# Rectified line shape of a spin-torque diode

## Problem

A CoFeB/MgO/CoFeB junction is modelled with two in-plane layers. The reference layer has the fixed direction $\mathbf p$. The free layer is a macrospin $\mathbf m$ that rests along $\hat x$, parallel to the applied field, with $\mathbf p=(\cos\theta,\sin\theta,0)$ and $\hat z$ normal to the film. A tunnel current $I(t)=I_0\cos\omega t$ flows, with no dc bias.

**Given**

- angle $\theta$ = 60°, current amplitude $I_0$ = 0.1 mA
- resistances $R_P$ = 500 Ω (parallel) and $R_{AP}$ = 1000 Ω (antiparallel)
- applied field $B$ = 50 mT

**Assumed model parameters**

- effective easy-plane field $B_M=\mu_0M_\text{eff}$ = 1 T
- damping $\alpha$ = 0.01, g-factor $g$ = 2
- torque amplitudes at current $I_0$, written as fields: damping-like $b_D$ = 0.5 mT, field-like $b_F$ = 0.05 mT

In-plane anisotropy, coupling between the layers and any bias dependence of the resistance are left out of the model.

Find the dc voltage as a function of frequency near resonance, its symmetric and antisymmetric amplitudes, and the frequency and depth of its minimum.

## Step 1. From resistance to dc voltage

> **Predict:** the resistance oscillates at the frequency of the current. Which part of that oscillation leaves a dc voltage?

Write the resistance oscillation as $\delta R(t)=\mathrm{Re}[(a+ib)e^{i\omega t}]=a\cos\omega t-b\sin\omega t$. Averaged over a period, $\cos^2\omega t$ gives ½ and $\cos\omega t\sin\omega t$ gives zero. Hence

$$V_\text{dc}=\langle I\,\delta R\rangle=\tfrac12 I_0\,a .$$

The in-phase part survives.

Take the conductance to be linear in $\mathbf m\cdot\mathbf p$:

$$\frac1R=G_s+G_d\,\mathbf m\cdot\mathbf p,\qquad G_{s,d}=\frac12\left(\frac1{R_P}\pm\frac1{R_{AP}}\right).$$

For a small deflection, $\mathbf m\cdot\mathbf p=\cos\theta+m_y\sin\theta$ to first order. Differentiating $R$ gives $\delta R=-G_dR^2\sin\theta\,m_y$, with $R$ taken at rest. With $Y$ the complex amplitude of $m_y$,

$$V_\text{dc}=-\tfrac12 I_0G_dR^2\sin\theta\;\mathrm{Re}\,Y .$$

## Step 2. The linear equations of motion

With $\gamma=g\mu_B/\hbar>0$, the convention for the torques is

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_\text{eff}+\alpha\,\mathbf m\times\dot{\mathbf m}+\gamma b_D\cos\omega t\;\mathbf m\times(\mathbf p\times\mathbf m)-\gamma b_F\cos\omega t\;\mathbf m\times\mathbf p ,$$

where $\mathbf B_\text{eff}=(B,0,-B_Mm_z)$. Positive current with $b_D>0$ turns $\mathbf m$ towards $\mathbf p$, and $b_F$ acts as a field along $\mathbf p$.

> **Predict:** at $\mathbf m=\hat x$, along which axis does each torque point?

The cross products give $\hat x\times(\mathbf p\times\hat x)=\sin\theta\,\hat y$ and $\hat x\times\mathbf p=\sin\theta\,\hat z$. The damping-like torque therefore lies in the plane, and the field-like torque lies along the normal.

Define $\omega_1=\gamma B$, $\omega_2=\gamma(B+B_M)$, $D=\gamma b_D$ and $F=\gamma b_F$. To first order in the current,

$$\dot m_y=-\omega_2m_z-\alpha\dot m_z+D\sin\theta\cos\omega t,$$

$$\dot m_z=\omega_1m_y+\alpha\dot m_y-F\sin\theta\cos\omega t .$$

Replace each time derivative by $i\omega$ and solve the two equations for $Y$:

$$Y=\sin\theta\,\frac{i\omega D+(\omega_2+i\alpha\omega)F}{\mathcal A+i\mathcal B},$$

$$\mathcal A=\omega_1\omega_2-(1+\alpha^2)\omega^2,\qquad \mathcal B=\alpha\omega(\omega_1+\omega_2).$$

Its real part is

$$\mathrm{Re}\,Y=\sin\theta\,\frac{\omega D\mathcal B+F(\omega_2\mathcal A+\alpha\omega\mathcal B)}{\mathcal A^2+\mathcal B^2}.$$

## Step 3. The line shape near resonance

> **Predict:** which torque gives a term that changes sign when $\omega$ passes through resonance?

Set $\omega_0=\sqrt{\omega_1\omega_2}$ and $\Delta=\alpha(\omega_1+\omega_2)/2$. Let $\omega-\omega_0$ be of order $\Delta$ and keep the leading order in $\alpha$. Then

$$\mathcal A\to-2\omega_0(\omega-\omega_0),\qquad \mathcal B\to2\omega_0\Delta .$$

The term $\alpha\omega\mathcal B$ is of order $\alpha^2$ and drops out beside $\omega_2\mathcal A$ and $\omega\mathcal B$, which are of order $\alpha$. This leaves

$$\mathrm{Re}\,Y=\frac{\sin\theta}{2}\,\frac{D\Delta-F(\omega_2/\omega_0)(\omega-\omega_0)}{(\omega-\omega_0)^2+\Delta^2}.$$

With $x=(\omega-\omega_0)/\Delta$, the voltage becomes

$$\boxed{V_\text{dc}=-\frac{V_S-V_A\,x}{1+x^2}}$$

$$V_S=\frac{I_0G_dR^2\sin^2\theta}{4}\,\frac{\gamma b_D}{\Delta},\qquad \frac{V_A}{V_S}=\frac{b_F}{b_D}\sqrt{\frac{B+B_M}{B}} .$$

The damping-like torque gives the symmetric Lorentzian, and the field-like torque gives the antisymmetric term. Both are centred on $\omega_0$.

## Step 4. Numbers

**Resonance.** The gyromagnetic ratio is $\gamma$ = 1.76 × 10¹¹ rad s⁻¹ T⁻¹. The resonance frequency is $\omega_0/2\pi$ = 6.41 GHz, and the half width at half maximum of the symmetric part is $\Delta/2\pi$ = 0.154 GHz.

**Resistance.** The conductance amplitude is $G_d$ = 0.500 mS, and the resistance at rest is $R$ = 571 Ω.

> **Predict:** $b_F/b_D$ is 0.100. Is $V_A/V_S$ smaller than this, equal to it or larger?

It is larger, because the ratio is multiplied by $\sqrt{(B+B_M)/B}$ = 4.58. This gives $V_A/V_S$ = 0.458.

**Voltages.** The factor $I_0G_dR^2$ has the unit A·Ω⁻¹·Ω² = V, and $\gamma b_D/\Delta$ = 0.0909 is a pure number. Therefore

- $V_S$ = 0.278 mV
- $V_A$ = 0.128 mV

The table compares the boxed formula with the full linear response of Step 2.

| $x$ | frequency (GHz) | boxed formula (mV) | full linear response (mV) |
|---|---|---|---|
| −1 | 6.26 | −0.203 | −0.203 |
| 0 | 6.41 | −0.278 | −0.278 |
| +1 | 6.57 | −0.0754 | −0.0784 |

**Linearity.** At resonance the leading-order amplitude of $m_y$ is

$$|Y|=\frac{\sin\theta}{2\Delta}\sqrt{D^2+(\omega_2F/\omega_0)^2},$$

which equals 0.0433. It is below one tenth, consistent with the small-deflection premise.

## Step 5. Where is the minimum?

> **Predict:** does the deepest voltage lie at $\omega_0$, below it or above it?

Setting the derivative of the boxed formula to zero gives $V_Ax^2-2V_Sx-V_A=0$. The root that belongs to the minimum is

$$x_\text{min}=\frac{V_S-\sqrt{V_S^2+V_A^2}}{V_A},\qquad V_\text{min}=-\frac{V_S+\sqrt{V_S^2+V_A^2}}{2}.$$

For positive $V_A$ this root is negative, so the minimum lies below resonance. Here $x_\text{min}$ = −0.218, which corresponds to a frequency of 6.38 GHz and a voltage of −0.292 mV.

> **Predict:** how can two readings, at $x=-1$ and $x=+1$, separate the torques?

From the boxed formula,

$$V(+1)+V(-1)=-V_S,\qquad V(+1)-V(-1)=V_A .$$

The sum isolates the damping-like torque and the difference isolates the field-like torque.

The minimum of the voltage lies slightly below resonance, where the antisymmetric part is negative and deepens the symmetric dip; above resonance the antisymmetric part is positive and makes the dip shallower. The curves show the boxed formula and its two parts against frequency, at $B$ = 50 mT, $\theta$ = 60° and $I_0$ = 0.1 mA, with $b_D$ = 0.5 mT, $b_F$ = 0.05 mT and the other parameters as in the problem.

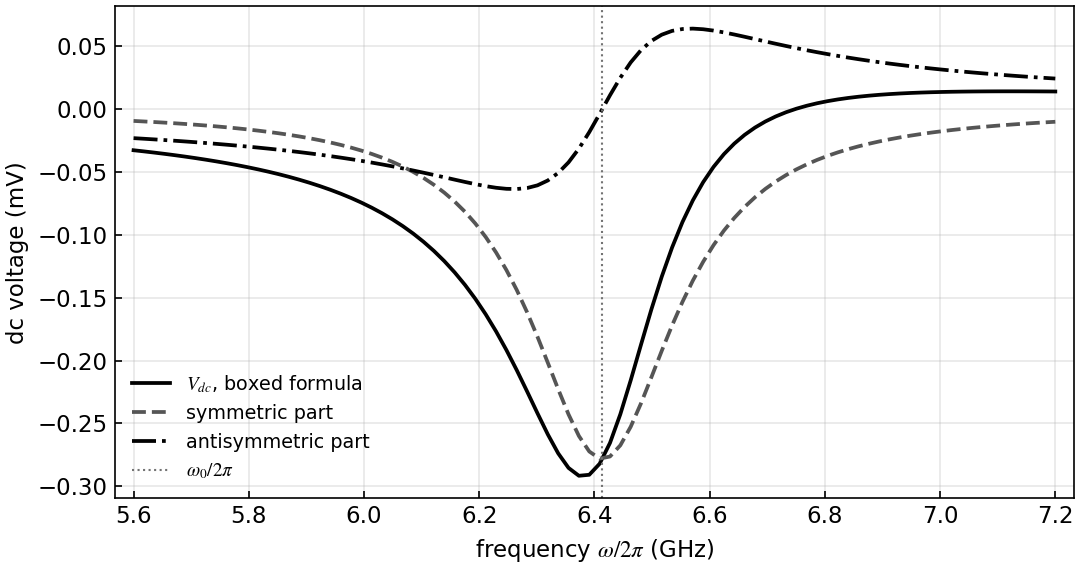

## Answer

For this model junction, $V_\text{dc}=-(V_S-V_Ax)/(1+x^2)$ with $V_S$ = 0.278 mV and $V_A$ = 0.128 mV. The resonance lies at 6.41 GHz, and the minimum of −0.292 mV lies at 6.38 GHz. The premises are a linear macrospin response, leading order in $\alpha$, and a detuning of the order of the line width.